## The unit activity of the solid in the residual hydride law

Germanium in contact with hydrogen forms germane by

$$\mathrm{Ge(s)} + 2\,\mathrm{H_2(g)} \rightleftharpoons \mathrm{GeH_4(g)} .$$

Let $K$ be the dimensionless equilibrium constant of the reaction as written, with ideal gases referred to the standard pressure $p_0$ and the solid referred to stress-free Ge at the same temperature. The residual germane pressure is then

$$p_{\mathrm{GeH_4}} = K\,\frac{p_{\mathrm{H_2}}^2}{p_0}. \tag{1}$$

Silane over silicon obeys the same law with its own $K$. Equation (1) contains no property of the solid beyond $K$, because the activity of the solid has been set to one. A strained layer does not meet that assumption.

### Where the assumption enters

Chemical potentials are counted per atom or molecule. For each gas, $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p_0)$. For the solid, write $\mu_s=\mu_s^\circ+k_BT\ln a_s$, which defines its activity $a_s$. Equilibrium requires $\mu_{\mathrm{GeH_4}}=\mu_s+2\mu_{\mathrm{H_2}}$. With $k_BT\ln K=\mu_s^\circ+2\mu_{\mathrm{H_2}}^\circ-\mu_{\mathrm{GeH_4}}^\circ$ this gives

$$p_{\mathrm{GeH_4}} = K\,a_s\,\frac{p_{\mathrm{H_2}}^2}{p_0}. \tag{2}$$

Equation (1) is the case $a_s=1$.

### The activity of a strained layer

Consider a flat (001) layer clamped to a thick, rigid substrate. Its in-plane strain is $\varepsilon$ along both cube axes, its top surface is free of traction, and it does not relax during the exchange with the gas. Its surface and interface energies per area do not depend on thickness. Linear elasticity is assumed.

Zero normal stress means $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$, so $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. The elastic energy per volume is

$$w=\tfrac12 C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

Inserting $\varepsilon_z$ gives

$$w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}. \tag{3}$$

Let $\Omega$ be the volume per atom of the unstrained crystal. Removing one atom's share of thickness at fixed area and strain releases the elastic energy $w\Omega$. The clamped substrate does no work, since the lateral dimensions stay fixed. Hence $\mu_s=\mu_s^\circ+M\Omega\varepsilon^2$, and

$$a_s=\exp\!\left(\frac{M\Omega\varepsilon^2}{k_BT}\right)=1+\delta+O(\varepsilon^4),\qquad \delta=\frac{M\Omega\varepsilon^2}{k_BT}. \tag{4}$$

The first correction to the residual pressure is therefore

$$\Delta p_{\mathrm{GeH_4}}=\delta\,K\,\frac{p_{\mathrm{H_2}}^2}{p_0}. \tag{5}$$

Both factors in the numerator of (3) are positive for a stable cubic crystal, so $M>0$. Since $\delta$ is quadratic in $\varepsilon$, tension and compression of equal size raise the residue equally. The relative correction contains neither $K$ nor the hydrogen pressure.

### Size in a hydrogen anneal

Take a Ge layer at 1073 K under a hydrogen partial pressure of 20 Torr. The compiled elastic constants are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015). They are listed without a temperature, and the model assumes that they hold at the anneal temperature. An assumed cubic lattice parameter of 0.566 nm, with eight atoms per cell, gives $\Omega=$ 0.0227 nm³.

Equation (3) then gives $M=$ 141 GPa. The thermal energy is $k_BT=$ 92.5 meV, and the dimensionless coefficient is $M\Omega/(k_BT)=$ 216. The strains in the table are assumed.

| Strain magnitude (%) | First correction $\delta$ (%) | Full increase $a_s-1$ (%) |
|---|---|---|
| 0.2 | 0.0865 | 0.0865 |
| 1 | 2.16 | 2.19 |
| 2 | 8.65 | 9.03 |

Within the model, the residue rises by one tenth when the strain magnitude reaches 2.10 %.

The relative increase of the residual germane pressure is plotted against the strain magnitude for the Ge layer at 1073 K, with the elastic constants and $\Omega$ fixed at the values above. The full increase $a_s-1$ lies above the first correction $\delta$, and the gap widens with strain. At the marked strain, where the full increase is one tenth, the first correction gives 9.53 %.

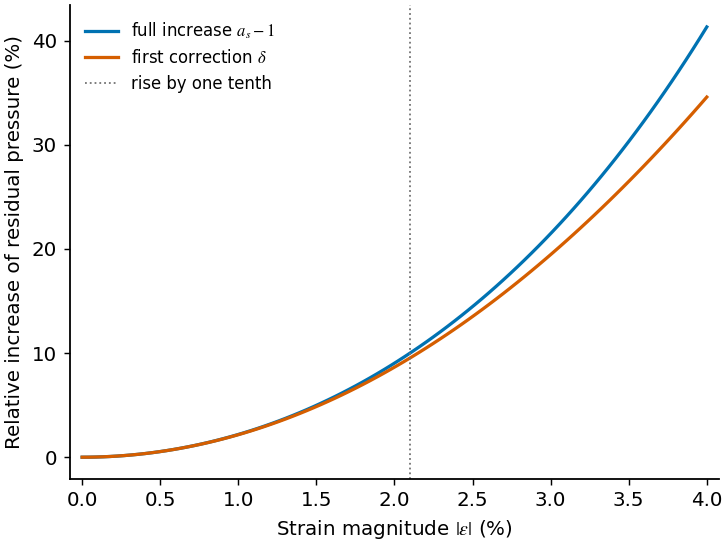

For an absolute scale, assume $K=$ 3 × 10⁻⁹ at the anneal temperature and take $p_0=$ 100 kPa. Equation (1) gives a residue of 2.13 × 10⁻⁷ Pa. At a strain of 1 %, equation (5) adds 4.61 × 10⁻⁹ Pa.

### Consequences for loss and yield

If pure hydrogen leaves the layer saturated with germane, the number of Ge atoms removed per remaining $\mathrm{H_2}$ molecule is

$$\frac{p_{\mathrm{GeH_4}}}{p_{\mathrm{H_2}}}=K a_s\frac{p_{\mathrm{H_2}}}{p_0}.$$

Strain thus raises this loss by the same factor $a_s$.

Now let germane be fed in excess hydrogen, with gas volume, temperature and $p_{\mathrm{H_2}}$ held fixed. Let $p_{\mathrm{feed}}$ be the germane pressure before decomposition, larger than the residue. The fraction deposited at equilibrium is

$$Y=1-\frac{K a_s p_{\mathrm{H_2}}^2}{p_0\,p_{\mathrm{feed}}},$$

so the first correction lowers the yield by $\delta K p_{\mathrm{H_2}}^2/(p_0p_{\mathrm{feed}})$.

Gas in equilibrium with the strained layer is supersaturated by the factor $a_s$ with respect to stress-free Ge. Where both surfaces share that gas, the free energy favours transfer of Ge from the strained layer to the stress-free solid, by $M\Omega\varepsilon^2$ per atom.